# Quaternion structure of time-even operators in a Kramers basis

## 1. Premises and conventions

I consider one electron with the Dirac Hamiltonian

$$H_D=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2+V(\mathbf r),\qquad \boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},\qquad \beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$

Here $V$ is a real potential energy and $\boldsymbol\sigma$ are the Pauli matrices, with $\sigma_z$ diagonal and $\sigma_y$ imaginary. The four-component spin matrices are $\boldsymbol\Sigma=\mathrm{diag}(\boldsymbol\sigma,\boldsymbol\sigma)$. A star means complex conjugation entry by entry, $\mathsf t$ transposition and a dagger the adjoint. Scalar products are antilinear in the first argument, and angular momenta are in units of $\hbar$.

I use three premises.

1. Time reversal is $T=UK$, where $K$ is complex conjugation in the position representation and $U=-i\Sigma_y$. For two-component spinors $U=-i\sigma_y$, so that $T$ sends spin $\uparrow$ to $\downarrow$ and $\downarrow$ to $-\uparrow$.
2. The operator $O$ is Hermitian and time-even: $O^\dagger=O$ and $TOT^{-1}=O$.
3. I work in a finite-dimensional space $\mathcal V$ of spinors that lies in the domain of $O$ and that $T$ maps onto itself.

A fourth premise, on spatial symmetry, enters in section 7.

## 2. Properties of time reversal

The matrix $U$ is real and unitary, with $U^2=-1$. Hence $T^2=UU^*=-1$. Conjugating two spinors conjugates their scalar product, and $U$ leaves it unchanged, so

$$T^2=-1,\qquad \langle T\phi|T\psi\rangle=\langle\phi|\psi\rangle^*=\langle\psi|\phi\rangle. \tag{1}$$

An antilinear map with the second property is called antiunitary.

Next I check that the Dirac Hamiltonian meets premise 2. The matrices $\sigma_x$ and $\sigma_z$ are real and anticommute with $\sigma_y$, while $\sigma_y$ is imaginary and commutes with itself. Thus $\sigma_y\sigma_\kappa^*\sigma_y=-\sigma_\kappa$ for each axis $\kappa=x,y,z$. It follows that $\boldsymbol\sigma$, $\boldsymbol\Sigma$ and $\boldsymbol\alpha$ change sign under $T$, whereas $\beta$ and $V$ do not.

The momentum $\mathbf p=-i\hbar\nabla$ changes sign because of its factor $i$, and so does the orbital angular momentum $\mathbf L$. Products of two odd factors are even, so $H_D$ is time-even. The two-component spin-orbit operator $\tfrac12\zeta\,\mathbf L\cdot\boldsymbol\sigma$ with real $\zeta$ is time-even for the same reason. The coupling of $\boldsymbol\alpha$ to a fixed external vector potential has one odd factor, and premise 2 excludes it.

By (1), $T$ preserves orthogonality. It therefore maps the orthogonal complement of $\mathcal V$ onto itself and commutes with the projector onto $\mathcal V$. The projection of $O$ onto $\mathcal V$ is then Hermitian and time-even too, and from here on $O$ means this projection.

## 3. Construction of a Kramers basis

Putting $\phi=T\psi$ in (1) gives $\langle T^2\psi|T\psi\rangle=\langle\psi|T\psi\rangle$. Since $T^2=-1$, the left side equals $-\langle\psi|T\psi\rangle$, and so

$$\langle\psi|T\psi\rangle=0. \tag{2}$$

I pick a normalised vector $|1\rangle$ in $\mathcal V$ and define its Kramers partner $|\bar1\rangle=T|1\rangle$. The partner is normalised by (1) and orthogonal to $|1\rangle$ by (2). Because $T|\bar1\rangle=-|1\rangle$, the plane spanned by the pair is invariant under $T$, and so is its orthogonal complement in $\mathcal V$.

I repeat the construction in that complement. Each step removes two dimensions, and by (2) no invariant space of dimension one can remain. The dimension of $\mathcal V$ is therefore an even number $2n$, and I obtain an orthonormal basis with

$$T|\mu\rangle=|\bar\mu\rangle,\qquad T|\bar\mu\rangle=-|\mu\rangle,\qquad \mu=1,\dots,n. \tag{3}$$

This is a Kramers basis. I order it with all unbarred vectors first.

A vector $\psi=\sum_\mu(u_\mu|\mu\rangle+v_\mu|\bar\mu\rangle)$ is represented by two complex columns $u$ and $v$ of length $n$. Antilinearity and (3) give $T\psi=\sum_\mu(u_\mu^*|\bar\mu\rangle-v_\mu^*|\mu\rangle)$, that is

$$T:\ \begin{pmatrix}u\\v\end{pmatrix}\mapsto\begin{pmatrix}-v^*\\u^*\end{pmatrix}=J\begin{pmatrix}u\\v\end{pmatrix}^{*},\qquad J=\begin{pmatrix}0&-1_n\\1_n&0\end{pmatrix}. \tag{4}$$

## 4. The block form

I write the matrix $M$ of $O$ in four blocks of order $n$:

$$A_{\mu\nu}=\langle\mu|O|\nu\rangle,\quad B_{\mu\nu}=\langle\mu|O|\bar\nu\rangle,\quad B'_{\mu\nu}=\langle\bar\mu|O|\nu\rangle,\quad A'_{\mu\nu}=\langle\bar\mu|O|\bar\nu\rangle.$$

By (4), the condition $TO=OT$ is equivalent to $JM^*=MJ$, or $M=JM^*J^{-1}$. Multiplying out the blocks, I find

$$\begin{pmatrix}A&B\\B'&A'\end{pmatrix}=\begin{pmatrix}A'^*&-B'^*\\-B^*&A^*\end{pmatrix}.$$

This holds when $A'=A^*$ and $B'=-B^*$, and it imposes nothing further.

Hermiticity requires $A^\dagger=A$ and $B^\dagger=B'$. With $B'=-B^*$, the complex conjugate of the second condition reads $B^{\mathsf t}=-B$. Premise 2 is therefore equivalent to

$$M=\begin{pmatrix}A&B\\-B^*&A^*\end{pmatrix},\qquad A^\dagger=A,\qquad B^{\mathsf t}=-B. \tag{5}$$

In particular $B_{\mu\mu}=0$: a Hermitian time-even operator has no matrix element between a state and its own partner.

The Hermitian block $A$ contains $n^2$ real parameters. The complex antisymmetric block $B$ contains $n(n-1)$. The operators allowed by premise 2 thus form a real vector space of dimension $n(2n-1)$, compared with $4n^2$ for all Hermitian operators on $\mathcal V$.

## 5. The quaternion matrix

A quaternion is $w=w_0+w_1i+w_2j+w_3k$ with real coefficients and

$$i^2=j^2=k^2=ijk=-1.$$

These rules give $ij=k=-ji$ and its cyclic permutations. The conjugate $w^\dagger$ has the signs of $i$, $j$ and $k$ reversed, the real part is $\mathrm{Re}\,w=w_0$, and $|w|^2=w^\dagger w$ is the sum of the four squared coefficients.

I identify the quaternion $i$ with the complex unit. Each quaternion then has a unique form $w=a+bj$, with $a=w_0+iw_1$ and $b=w_2+iw_3$. Since $j$ anticommutes with $i$, it passes a complex number according to $ja=a^*j$. The product and the conjugate become

$$(a+bj)(a'+b'j)=(aa'-bb'^*)+(ab'+ba'^*)j,\qquad (a+bj)^\dagger=a^*-bj. \tag{6}$$

I define a real-linear, one-to-one map into complex matrices by

$$\Phi(a+bj)=\begin{pmatrix}a&b\\-b^*&a^*\end{pmatrix}. \tag{7}$$

The first row of $\Phi(a+bj)\,\Phi(a'+b'j)$ is $(aa'-bb'^*,\ ab'+ba'^*)$, which is the pair of complex numbers in (6). The second row is $(-b^*a'-a^*b'^*,\ a^*a'^*-b^*b')$, which is what (7) assigns to that pair. Thus $\Phi$ preserves products. The adjoint of (7) has the first row $(a^*,-b)$, so $\Phi$ also turns the quaternion conjugate into the adjoint. The units are represented by

$$\Phi(i)=i\sigma_z,\qquad \Phi(j)=i\sigma_y,\qquad \Phi(k)=i\sigma_x. \tag{8}$$

In checking the product I never exchanged a primed with an unprimed factor. The same calculation therefore holds when $a,b,a',b'$ are complex matrices of matching sizes, square or rectangular. For a quaternion matrix I define the dagger as transposition combined with quaternion conjugation, which gives $(A+Bj)^\dagger=A^\dagger-B^{\mathsf t}j$. The map $\Phi$ sends this to the adjoint of $\Phi(A+Bj)$.

Comparing (5) with (7), I obtain the central result:

$$M=\Phi(Q),\qquad Q=A+Bj,\qquad Q^\dagger=Q. \tag{9}$$

The two conditions in (5), $A$ Hermitian and $B$ antisymmetric, are the single statement that $Q$ is quaternion-Hermitian. Hermitian time-even operators on a space of dimension $2n$ correspond one to one to quaternion-Hermitian matrices of order $n$.

In real components,

$$Q=Q_0+Q_1i+Q_2j+Q_3k,\qquad A=Q_0+iQ_1,\qquad B=Q_2+iQ_3.$$

The matrix $Q_0$ is symmetric and $Q_1,Q_2,Q_3$ are antisymmetric. They contain $\tfrac12n(n+1)+\tfrac32n(n-1)=n(2n-1)$ parameters, the number found in section 4.

## 6. The eigenvalue problem at half the dimension

Let $(u,v)$ be an eigenvector of $M$ with eigenvalue $E$. The eigenvalue is real and $T$ commutes with $O$, so the partner $(-v^*,u^*)$ has the same eigenvalue. Placed side by side, the two columns have the pattern (7):

$$\begin{pmatrix}u&-v^*\\v&u^*\end{pmatrix}=\Phi(\xi),\qquad \xi=u-v^*j=u-jv.$$

The two complex eigenvalue equations together read $\Phi(Q)\Phi(\xi)=\Phi(\xi)E$. Since $\Phi$ preserves products and is one to one, they are equivalent to

$$Q\,\xi=\xi\,E. \tag{10}$$

One quaternion column of length $n$ thus represents a whole Kramers pair. If $\xi$ solves (10), so does $\xi w$ for any quaternion with $|w|=1$, because the real number $E$ commutes with $w$. By (7), $\Phi(w)$ is unitary with determinant $|w|^2=1$. Multiplication from the right by $w$ is therefore an SU(2) mixing of the two partners.

Each eigenspace of $O$ is invariant under $T$. By section 3 it has even dimension and a Kramers basis of its own, which is Kramers' degeneracy. I collect the $n$ pairs from all eigenspaces as the columns of a quaternion matrix $X$. Their orthonormality says that $\Phi(X)$ is unitary, and hence

$$X^\dagger X=1,\qquad X^\dagger QX=\mathrm{diag}(E_1,\dots,E_n),\qquad \det(M-E)=\prod_{\mu=1}^n(E_\mu-E)^2. \tag{11}$$

The trace of $M^2$ is the sum of the squared moduli of its entries, and each entry of $A$ and $B$ occurs twice in (5). This gives the sum rule

$$\sum_\mu E_\mu^2=\tfrac12\,\mathrm{tr}\,M^2=\sum_{\mu\nu}\left(|A_{\mu\nu}|^2+|B_{\mu\nu}|^2\right)=\sum_{\mu\nu}|Q_{\mu\nu}|^2. \tag{12}$$

## 7. Reduction by double-group symmetry

My fourth premise is that $\mathcal V$ is invariant under the double group of $D_{2h}$ or of one of its subgroups, and that $O$ commutes with every operation of that group.

### The operators

A rotation by $\pi$ about the axis $\kappa$ acts on spinors as

$$R_\kappa=e^{-i\pi(L_\kappa+\Sigma_\kappa/2)}=-i\Sigma_\kappa\,e^{-i\pi L_\kappa}.$$

The inversion $P$ is $\beta$ combined with $\mathbf r\to-\mathbf r$, with the phase chosen so that $P^2=1$. For two-component spinors I replace $\boldsymbol\Sigma$ by $\boldsymbol\sigma$ and omit $\beta$. The reflection in the plane normal to $\kappa$ is $PR_\kappa$.

The spatial parts of these operators are real substitutions of coordinates, so they commute with $T$. The factor $-i\Sigma_\kappa$ commutes with $T$ because $i$ and $\Sigma_\kappa$ both change sign, and $\beta$ commutes with $T$ by section 2. Every group operation therefore commutes with $T$.

The spatial parts also commute with one another and square to one, while the spin factors square to $-1$ and anticommute for different axes. The inversion commutes with all rotations. Consequently each twofold rotation or reflection squares to $-1$, and two of them that belong to perpendicular axes anticommute.

### One rotation or reflection: complex matrices

I take $g=R_z$ for $C_2$ and $g=PR_z$ for $C_s$. Since $g$ is unitary and $g^2=-1$, the space $\mathcal V$ splits into orthogonal eigenspaces $\mathcal V_\pm$ with eigenvalues $\pm i$. If $g\psi=-i\psi$, then

$$g\,T\psi=T(-i\psi)=+i\,T\psi.$$

So $T$ exchanges the two eigenspaces, and each has dimension $n$. I choose the unbarred vectors as an orthonormal basis of $\mathcal V_-$, which puts all their partners in $\mathcal V_+$.

Because $O$ commutes with $g$, it has no elements between $\mathcal V_-$ and $\mathcal V_+$. In this basis

$$B=0,\qquad Q=A=A^\dagger, \tag{13}$$

and $Q$ is a complex Hermitian matrix of order $n$.

Conversely, the matrix of $g$ in this basis is $\mathrm{diag}(-i1_n,+i1_n)=\Phi(-i1_n)$. Every complex matrix $Q$ commutes with $i$, so every Hermitian $A$ is compatible with the symmetry.

### Two anticommuting operations: real matrices

I take $g=R_z$ and add $g'=R_y$ for $D_2$, or $g'=PR_y$ for $C_{2v}$. Since $g'$ anticommutes with $g$, it exchanges $\mathcal V_-$ and $\mathcal V_+$, as $T$ does. The antiunitary operator

$$\Lambda=g'^{-1}T$$

therefore maps $\mathcal V_-$ onto itself. It commutes with $O$, and its square is

$$\Lambda^2=g'^{-2}T^2=(-1)(-1)=+1.$$

This positive sign lets me find vectors that $\Lambda$ leaves fixed. For any nonzero $\psi$ in $\mathcal V_-$, both $\chi_1=\psi+\Lambda\psi$ and $\chi_2=i(\psi-\Lambda\psi)$ satisfy $\Lambda\chi=\chi$. They cannot both vanish, because $\chi_1-i\chi_2=2\psi$.

I normalise a nonzero one with a real factor, which keeps it fixed. Its orthogonal complement in $\mathcal V_-$ is invariant under $\Lambda$, so I can repeat the step until I have an orthonormal basis with $\Lambda|\mu\rangle=|\mu\rangle$. Antiunitarity then gives

$$A_{\mu\nu}=\langle\Lambda\mu|O\Lambda\nu\rangle=\langle\Lambda\mu|\Lambda O\nu\rangle=A_{\mu\nu}^*.$$

Together with (13) this yields

$$B=0,\qquad Q=Q_0=Q_0^{\mathsf t}, \tag{14}$$

a real symmetric matrix of order $n$.

For the converse I note that $\Lambda|\mu\rangle=|\mu\rangle$ means $g'|\mu\rangle=|\bar\mu\rangle$, and hence $g'|\bar\mu\rangle=-|\mu\rangle$. The matrix of $g'$ is thus $J=\Phi(-j1_n)$. Real matrices commute with both $i$ and $j$, so every real symmetric $Q$ is compatible with the symmetry.

### Inversion

The groups $C_i$, $C_{2h}$ and $D_{2h}$ arise from $C_1$, $C_2$ and $D_2$ by adding $P$. The inversion commutes with $T$, $g$, $g'$ and $O$. Its even and odd eigenspaces are therefore invariant under all of them, and Kramers partners have the same parity.

I carry out the preceding constructions in each eigenspace separately. The matrix $Q$ splits into two blocks, whose entries are of the same kind as without $P$. The classification is then as follows, with $n$ the order of the block concerned.

| Group, one block | Group, two parity blocks | Entries of $Q$ | Real parameters per block |
|---|---|---|---|
| $C_1$ | $C_i$ | quaternion | $n(2n-1)$ |
| $C_2$, $C_s$ | $C_{2h}$ | complex | $n^2$ |
| $C_{2v}$, $D_2$ | $D_{2h}$ | real | $n(n+1)/2$ |

The adapted bases depend on the group and on $\mathcal V$, and not on $O$. They reduce all operators that meet the premises at once, whereas the basis in (11) is tied to one operator. For $n>1$ the parameter counts decrease strictly down the table. No choice of basis can therefore bring all the operators of one row into the form of a lower row.

## 8. Spin-orbit coupling in quaternion form

For two-component spinors built from real orthonormal orbitals $\varphi_\mu$, the vectors $|\mu\rangle=\varphi_\mu\!\uparrow$ and $|\bar\mu\rangle=\varphi_\mu\!\downarrow$ satisfy (3). A real symmetric spin-free matrix $h$ contributes to $Q_0$ alone. A spin-dependent term $i\,\mathbf W\cdot\boldsymbol\sigma$ with real antisymmetric orbital matrices $W_\kappa$ is translated by (8), and the sum of the two becomes

$$Q=h+W_z\,i+W_y\,j+W_x\,k.$$

For a shell $p_x,p_y,p_z$ the angular momentum has the elements $(L_\kappa)_{\mu\nu}=-i\varepsilon_{\kappa\mu\nu}$, where $\varepsilon$ is the Levi-Civita symbol. The operator $\tfrac12\zeta\,\mathbf L\cdot\boldsymbol\sigma$ then has $(W_\kappa)_{\mu\nu}=-\tfrac12\zeta\,\varepsilon_{\kappa\mu\nu}$, and

$$Q_{\rm so}=\frac\zeta2\begin{pmatrix}0&-i&j\\ i&0&-k\\ -j&k&0\end{pmatrix}. \tag{15}$$

With a diagonal $h$, this shell commutes with $g=R_z$ and $g'=PR_y$, so (14) must apply. The vectors $p_x\!\downarrow$, $ip_y\!\downarrow$ and $p_z\!\uparrow$ have $g=-i$. They are also fixed by $\Lambda$, which here is complex conjugation combined with $y\to-y$.

By the rule $\xi=u-jv$ these three vectors are the columns of $Y=\mathrm{diag}(-j,k,1)$. Multiplying out, I find

$$Y^\dagger(h+Q_{\rm so})Y=h-\frac\zeta2\begin{pmatrix}0&1&1\\1&0&1\\1&1&0\end{pmatrix},$$

which is real, as (14) requires. For $h=0$ its eigenvalues are $-\zeta,\ \zeta/2,\ \zeta/2$, one for each Kramers pair.

Any real symmetric $h$ on a single $p$ shell is diagonal in its principal axes, and $\mathbf L\cdot\boldsymbol\sigma$ is invariant under rotations. Such a shell therefore has the real form whatever its field $h$, and I need further orbitals to model a molecule without symmetry.

## 9. Numerical illustration: a model of CHFClBr

### The model

I assume a regular tetrahedron with carbon at the origin. In units of a common length, Br is at $(1,1,1)$, H at $(1,-1,-1)$, F at $(-1,1,-1)$ and Cl at $(-1,-1,1)$. A point operation of the molecule must fix each of the four different ligands. Their position vectors span space, so the operation is the identity and the group is $C_1$.

I keep six real orbitals, assumed orthonormal: a $p$ shell on bromine and one $s$ orbital on each ligand $\ell=\mathrm H,\mathrm F,\mathrm{Cl}$. Carbon carries no orbital in this model. The unit vectors from bromine to the other ligands are

$$\mathbf d_{\rm H}=-\frac{(0,1,1)}{\sqrt2},\qquad \mathbf d_{\rm F}=-\frac{(1,0,1)}{\sqrt2},\qquad \mathbf d_{\rm Cl}=-\frac{(1,1,0)}{\sqrt2},$$

and any two of them have the scalar product $\tfrac12$.

The bromine $p$ level is the zero of energy. The $s$ orbital on $\ell$ has the energy $\Delta_\ell$ and couples to $p_\kappa$ with the element $C_{\kappa\ell}=t_\ell\,d_{\ell\kappa}$. The $s$ orbitals do not couple to one another, and spin-orbit coupling acts within the bromine shell.

I assume $\zeta$ = 0.3 eV and the round values below. All are parameters of the model, and the resulting levels are the model's, not those of the real molecule.

| Ligand | Assumed $\Delta_\ell$ (eV) | Assumed $t_\ell$ (eV) |
|---|---|---|
| H | −2 | 0.6 |
| F | −4 | 0.4 |
| Cl | −1 | 0.8 |

The complex Hamiltonian $M$ has order 12. Its quaternion form has order 6:

$$Q=\begin{pmatrix}Q_{\rm so}&C\\C^{\mathsf t}&\mathrm{diag}(\Delta_\ell)\end{pmatrix}.$$

### The secular equation

For $E\ne\Delta_\ell$ I solve the last three rows of (10) for the $s$ components and insert them in the first three. The $p$ components then satisfy $G\xi_p=0$, where

$$G=Q_{\rm so}+N,\qquad N=\sum_\ell r_\ell\,\mathbf d_\ell\mathbf d_\ell^{\mathsf t}-E,\qquad r_\ell=\frac{t_\ell^2}{E-\Delta_\ell}.$$

The matrix $G$ is quaternion-Hermitian, so its diagonal entries are real and commute with everything. Eliminating the first component leaves $G'_{\mu\nu}=G_{\mu\nu}-G_{\mu1}G_{1\nu}/G_{11}$ for $\mu,\nu=2,3$. Eliminating the second leaves the real number $G'_{33}-|G'_{23}|^2/G'_{22}$. The product of the three pivots is

$$D=G_{11}G_{22}G_{33}-G_{11}|G_{23}|^2-G_{22}|G_{31}|^2-G_{33}|G_{12}|^2+2\,\mathrm{Re}(G_{12}G_{23}G_{31}).$$

Under $\Phi$ each pivot becomes a multiple of the unit matrix of order 2, so $\det\Phi(G)=D^2$. Both sides are polynomials in the components of $G$, so this identity extends to vanishing pivots. A nonzero solution exists when $D=0$.

From (15), the off-diagonal entries are $G_{12}=N_{12}-\tfrac12\zeta i$, $G_{23}=N_{23}-\tfrac12\zeta k$ and $G_{31}=N_{31}-\tfrac12\zeta j$. Each squared modulus exceeds that of the entry of $N$ by $\zeta^2/4$. In the triple product, terms with one unit or two different units have no real part, and $ikj=1$. Its real part is thus $N_{12}N_{23}N_{31}-\zeta^3/8$, and

$$D=\det N-\frac{\zeta^2}{4}\,\mathrm{tr}\,N-\frac{\zeta^3}{4}.$$

The matrix $\sum_\ell r_\ell\mathbf d_\ell\mathbf d_\ell^{\mathsf t}$ has the same characteristic polynomial as the matrix with entries $r_\ell\,\mathbf d_\ell\cdot\mathbf d_{\ell'}$, since the two are products of the same square factors in opposite order. The matrix of scalar products has principal minors $1$, $\tfrac34$ and $\tfrac12$ of orders one, two and three. With

$$\gamma_1=r_{\rm H}+r_{\rm F}+r_{\rm Cl},\qquad \gamma_2=r_{\rm H}r_{\rm F}+r_{\rm F}r_{\rm Cl}+r_{\rm Cl}r_{\rm H},\qquad \gamma_3=r_{\rm H}r_{\rm F}r_{\rm Cl},$$

I get $\det N=-E^3+\gamma_1E^2-\tfrac34\gamma_2E+\tfrac12\gamma_3$ and $\mathrm{tr}\,N=\gamma_1-3E$. The condition $D=0$ becomes

$$\left(E-\frac\zeta2\right)^2(E+\zeta)-\left(E^2-\frac{\zeta^2}{4}\right)\gamma_1+\frac34E\,\gamma_2-\frac12\gamma_3=0. \tag{16}$$

Multiplication by $\prod_\ell(E-\Delta_\ell)$ turns the left side into a polynomial of degree six, with one root for each Kramers pair.

### The levels

The table compares the roots of (16) with the twelve eigenvalues from direct diagonalisation of $M$. Its last column gives the eigenvalues of the block $A$ alone, obtained by deleting the $j$ and $k$ parts of $Q$.

| Pair | Root of (16) (eV) | Eigenvalues of $M$ (eV) | Eigenvalue of $A$ (eV) |
|---|---|---|---|
| 1 | -4.0407 | -4.0407, -4.0407 | -4.0406 |
| 2 | -2.1789 | -2.1789, -2.1789 | -2.1775 |
| 3 | -1.4210 | -1.4210, -1.4210 | -1.4176 |
| 4 | -0.1256 | -0.1256, -0.1256 | -0.0018 |
| 5 | 0.2230 | 0.2230, 0.2230 | 0.1143 |
| 6 | 0.5432 | 0.5432, 0.5432 | 0.5233 |

For this model the sum rule (12) reads

$$\sum_\mu E_\mu^2=\sum_\ell\Delta_\ell^2+2\sum_\ell t_\ell^2+\frac32\zeta^2.$$

The six roots give 23.455 eV² on the left, and the parameters give 23.455 eV² on the right. The squared eigenvalues of $A$ sum to 23.365 eV². The deficit is $\sum|B_{\mu\nu}|^2=\zeta^2$ = 0.090 eV², because $B$ has four entries of modulus $\zeta/2$.

The complex block $A$ thus fails to give the spectrum of this $C_1$ model. The quaternion matrix of order six gives all of it, each of its six levels being a doubly degenerate eigenvalue of $M$.

The energies of pairs 4 and 5, for which $A$ errs most in the table, are plotted against $\zeta$ for the full matrix $Q$ and for the block $A$ alone, with $\Delta_\ell$ and $t_\ell$ held at their assumed values. The two descriptions agree at $\zeta=0$, where $B$ vanishes, but as $\zeta$ grows the $j$ and $k$ parts of $Q$ push the pairs further apart. At the assumed $\zeta$ = 0.3 eV their separation is 0.349 eV, of which $A$ gives only 0.116 eV.

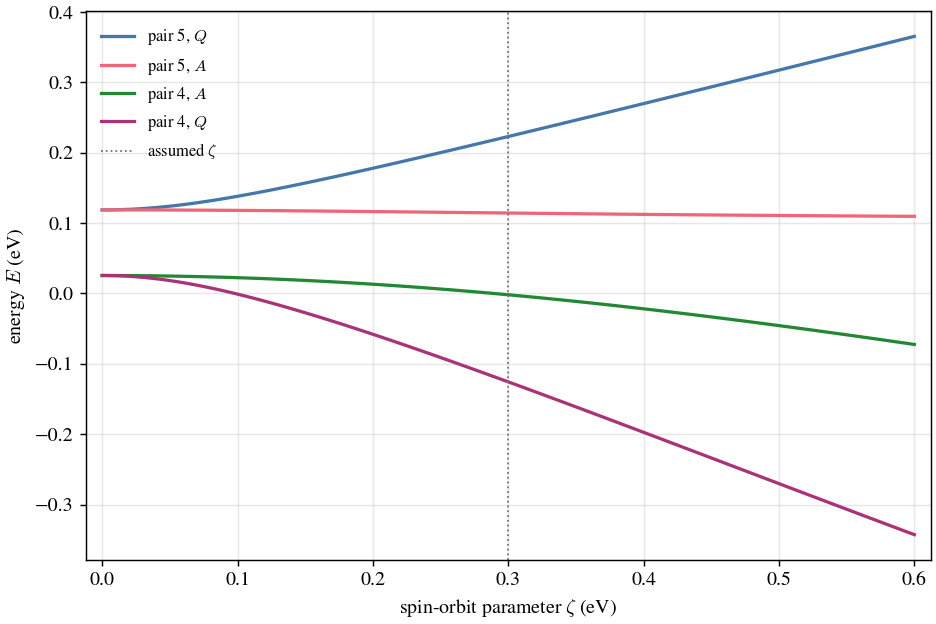

